# Office hours: the bypass ceiling on destruction efficiency

**Student:** My abatement unit lets too much NF₃ through. Why shouldn't I just make the hot zone longer?

**Lecturer:** Because the answer depends on which molecules enter the hot zone. Let the penetration $P$ be the molar flow of NF₃ leaving the unit divided by the molar flow entering it, in steady operation. The destruction and removal efficiency is then $\mathrm{DRE}=1-P$. We'll build $P$ one piece at a time.

## Problem 1: One parcel in the hot zone

*A parcel of gas carries $N_0$ molecules of NF₃ into the hot zone and stays there for a time $\tau$. Each molecule is destroyed with probability $k\,dt$ in a time $dt$, and NF₃ is not formed again. What fraction survives?*

**Solution.** The number $N$ in the parcel obeys

$$\frac{dN}{dt}=-kN .$$

Separating the variables and integrating from entry to exit gives

$$\int_{N}^{N_0}\frac{dN'}{N'}=\int_0^{\tau}k\,dt\equiv \mathrm{Da},\qquad \frac{N}{N_0}=e^{-\mathrm{Da}} .$$

The Damköhler number $\mathrm{Da}$ is dimensionless. For constant $k$ it equals $k\tau$.

**Student:** The gas expands as it heats up. Doesn't that spoil a rate law written for concentrations?

**Lecturer:** The balance counts molecules in a moving parcel, so its volume doesn't appear. Expansion can change the residence time $\tau$, and that change enters through $\mathrm{Da}$.

**Student:** And if the temperature varies along the way?

**Lecturer:** Then $k$ varies with time in the parcel, and the integral defining $\mathrm{Da}$ takes care of it. What we need from here on is that all hot parcels collect the same $\mathrm{Da}$. That is the plug-flow premise.

## Problem 2: Add a lane that misses the heat

*A fraction $b$ of the entering NF₃, with $0<b<1$, passes the hot zone without reacting. The rest sees the Damköhler number $\mathrm{Da}$. Find the penetration and the upper limit on DRE.*

**Solution.** Let the molar flow of NF₃ at the inlet be $F$. The bypass lane delivers $bF$ to the outlet. The hot lane receives $(1-b)F$ and, by Problem 1, delivers $(1-b)Fe^{-\mathrm{Da}}$. Adding the two and dividing by $F$ gives

$$P=b+(1-b)e^{-\mathrm{Da}},\qquad \mathrm{DRE}=(1-b)\left(1-e^{-\mathrm{Da}}\right).$$

The second factor in DRE is less than 1 for every finite $\mathrm{Da}$, so

$$\mathrm{DRE}<1-b,\qquad \lim_{\mathrm{Da}\to\infty}\mathrm{DRE}=1-b .$$

**Student:** You got that ceiling from first-order kinetics. Couldn't a faster reaction with a different rate law beat it?

**Lecturer:** Replace $e^{-\mathrm{Da}}$ by any surviving fraction $s$ between 0 and 1. Then $P=b+(1-b)s\ge b$. The ceiling follows from the inert lane, whatever the rate law in the hot one.

**Student:** Then I'll attack the inert lane. Suppose the cool gas reacts a little.

**Lecturer:** Give that lane its own small Damköhler number $\delta$. The penetration becomes

$$P=be^{-\delta}+(1-b)e^{-\mathrm{Da}},$$

and for $\mathrm{Da}\to\infty$ the ceiling rises to $1-be^{-\delta}$. Our result is the case $\delta=0$, which we keep from here on.

## Problem 3: What does a longer hot zone buy?

*Keep $b$ fixed. Find (a) how the distance to the ceiling shrinks as $\mathrm{Da}$ grows, (b) the $\mathrm{Da}$ at which both lanes contribute equally to the outlet, and (c) the $\mathrm{Da}$ needed for a target penetration $P_t$.*

**Solution.** (a) The distance to the ceiling is

$$(1-b)-\mathrm{DRE}=(1-b)e^{-\mathrm{Da}} .$$

Each increase of $\mathrm{Da}$ by $\ln 2$ halves it. The bypass term $b$ stays as it was.

(b) Equal contributions require $b=(1-b)e^{-\mathrm{Da}}$, so

$$\mathrm{Da}_*=\ln\frac{1-b}{b}.$$

This is positive for $b<1/2$. At this point $P=2b$, and above it the bypass lane supplies more than half of the escaping NF₃.

(c) Setting $P=P_t$ and solving for the exponential gives

$$\mathrm{Da}=\ln\frac{1-b}{P_t-b},\qquad b<P_t<1 .$$

As $P_t$ approaches $b$ from above, the required $\mathrm{Da}$ grows without bound. For $P_t\le b$ there is no finite solution.

**Student:** So past $\mathrm{Da}_*$ I'm treating the smaller part of the problem?

**Lecturer:** Yes. Even removing the whole hot-lane contribution would then cut the emission by less than half.

## Problem 4: Two stages

*Put two identical stages in series. Each has bypass fraction $b$ and hot-lane Damköhler number $\mathrm{Da}$. Find the total penetration (a) with full remixing between the stages and (b) when the gas that bypassed the first stage also bypasses the second. Compare them.*

**Solution.** Full remixing means that the surviving NF₃ is spread evenly through the gas before the second stage. A molecule's lane in the first stage then has no influence on its lane in the second. We take the mixing space itself to be free of reaction.

(a) The first stage passes $PF$. The second again passes the fraction $P$ of what it receives, so

$$P_{\text{mix}}=P^2=\left[b+(1-b)e^{-\mathrm{Da}}\right]^2 .$$

Expanding the square displays the possible paths:

$$P_{\text{mix}}=b^2+2b(1-b)e^{-\mathrm{Da}}+(1-b)^2e^{-2\mathrm{Da}} .$$

The terms belong to molecules that miss both hot zones, miss one of them, and miss neither. For $\mathrm{Da}\to\infty$ the first term remains, and the ceiling becomes $1-b^2$.

(b) With persistent lanes, the cool fraction $b$ stays cool throughout, and the hot fraction collects $2\mathrm{Da}$:

$$P_{\text{lane}}=b+(1-b)e^{-2\mathrm{Da}} .$$

Subtracting the two results gives

$$P_{\text{lane}}-P_{\text{mix}}=b(1-b)\left(1-e^{-\mathrm{Da}}\right)^2>0 .$$

**Student:** The second stage receives much leaner gas. Why should it destroy the same fraction?

**Lecturer:** In Problem 1 the surviving fraction doesn't contain $N_0$. First-order kinetics therefore gives the second stage the same $P$, provided its $k$, $\tau$ and $b$ are the same. The square rests on that premise, while the single-stage ceiling did not.

**Student:** And case (b) is just my longer hot zone?

**Lecturer:** It has the same penetration as one hot zone with doubled residence time and an unchanged cool lane. The difference we found is the benefit of remixing at equal hot exposure.

## Problem 5: NF₃ along a cool nozzle wall

*NF₃ enters a thermal abatement unit through a nozzle with a cool wall. Of the entering NF₃, 1 percent slides along this wall and passes the hot zone unreacted. The NF₃ inlet flow is 1000 sccm, where sccm counts molar flow as volume at fixed standard conditions. For the hot lane, take an assumed effective rate constant of 10 s⁻¹ and an assumed residence time of 0.5 s. The target DRE is 99.5 percent.*

*(a) Find the penetration of one stage and the share due to the wall lane. (b) Can a longer hot zone reach the target? (c) Do two such stages with full remixing reach it, and what Damköhler number per stage would suffice? (d) How small must the bypass become if one stage with doubled residence time is to reach the target?*

**Solution.** (a) The Damköhler number is $\mathrm{Da}=k\tau=$ 5. The surviving fraction in the hot lane is 0.674 percent. With the bypass included,

$$P=b+(1-b)e^{-\mathrm{Da}}$$

gives a penetration of 1.667 percent and a DRE of 98.333 percent. At the outlet, the wall lane contributes 10 sccm and the hot lane 6.67 sccm. The wall lane's share is 60.0 percent. This agrees with Problem 3: equal shares occur at $\mathrm{Da}_*=$ 4.60, and the stage operates above that value.

**Student:** The hot lane still leaks a noticeable amount. Let me double the residence time before you sell me a second stage.

**Lecturer:** Go ahead, but compare the target with the ceiling first.

(b) The ceiling is $1-b$, or 99 percent, which lies below the target. The target allows a penetration of 0.500 percent, less than the bypass alone. No longer residence time can reach it while the wall lane remains unchanged.

(c) Full remixing between two identical stages squares the penetration from part (a). The table compares this with the doubled residence time.

| Arrangement | Penetration (percent) | DRE (percent) | NF₃ at outlet (sccm) |
|---|---:|---:|---:|
| One stage | 1.667 | 98.3329 | 16.67 |
| One stage, doubled residence time | 1.004 | 98.9955 | 10.04 |
| Two stages, full remixing | 0.02779 | 99.9722 | 0.2779 |

The remixed pair meets the target. To find the Damköhler number that suffices, set $P^2=P_t$ with $P_t=1-\mathrm{DRE}_t$, where $\mathrm{DRE}_t$ is the target. Taking the positive root and solving gives

$$\mathrm{Da}_{\text{stage}}=\ln\frac{1-b}{\sqrt{P_t}-b},\qquad b<\sqrt{P_t}<1 .$$

The result is 2.79 per stage, less than the value in part (a). At the same rate constant, this corresponds to a residence time of 0.279 s in each hot lane.

**Student:** So the second stage wins because it adds hot time?

**Lecturer:** The last two rows of the table have the same total hot residence time, $2\tau$. They differ in whether the wall gas gets a new chance to enter a hot lane. If the cool film ran on into the second stage without remixing, the second row would apply again.

The one-stage curve levels off above the allowed penetration, while the curve for two remixed stages crosses it at a total Damköhler number of 5.58. Both curves show penetration against the total hot-lane Damköhler number, which the remixed pair divides equally between its stages. The bypass fraction is fixed at 1 percent per stage.

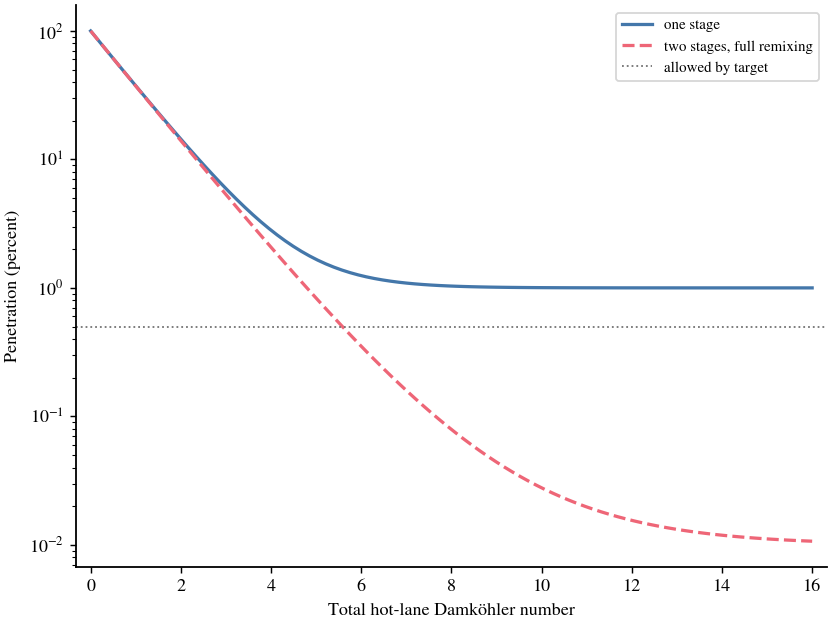

**Student:** Then I'd rather repair the nozzle. How good must the repair be?

**Lecturer:** That's part (d).

(d) With doubled residence time, the hot lane has the surviving fraction $e^{-2\mathrm{Da}}$. Setting the penetration equal to $P_t$ and solving for the bypass gives

$$b_{\max}=\frac{P_t-e^{-2\mathrm{Da}}}{1-e^{-2\mathrm{Da}}} .$$

The bypass may be at most 0.4955 percent. The repair must therefore bring at least 5.05 sccm of the wall flow into the hot lane.

**Student:** Could I repair the nozzle and keep the original residence time?

**Lecturer:** Set $b=0$. The penetration is then $e^{-\mathrm{Da}}$, or 0.674 percent, still above the allowed 0.500 percent. In this model, a single stage needs both the smaller bypass and a larger $\mathrm{Da}$ to reach the target.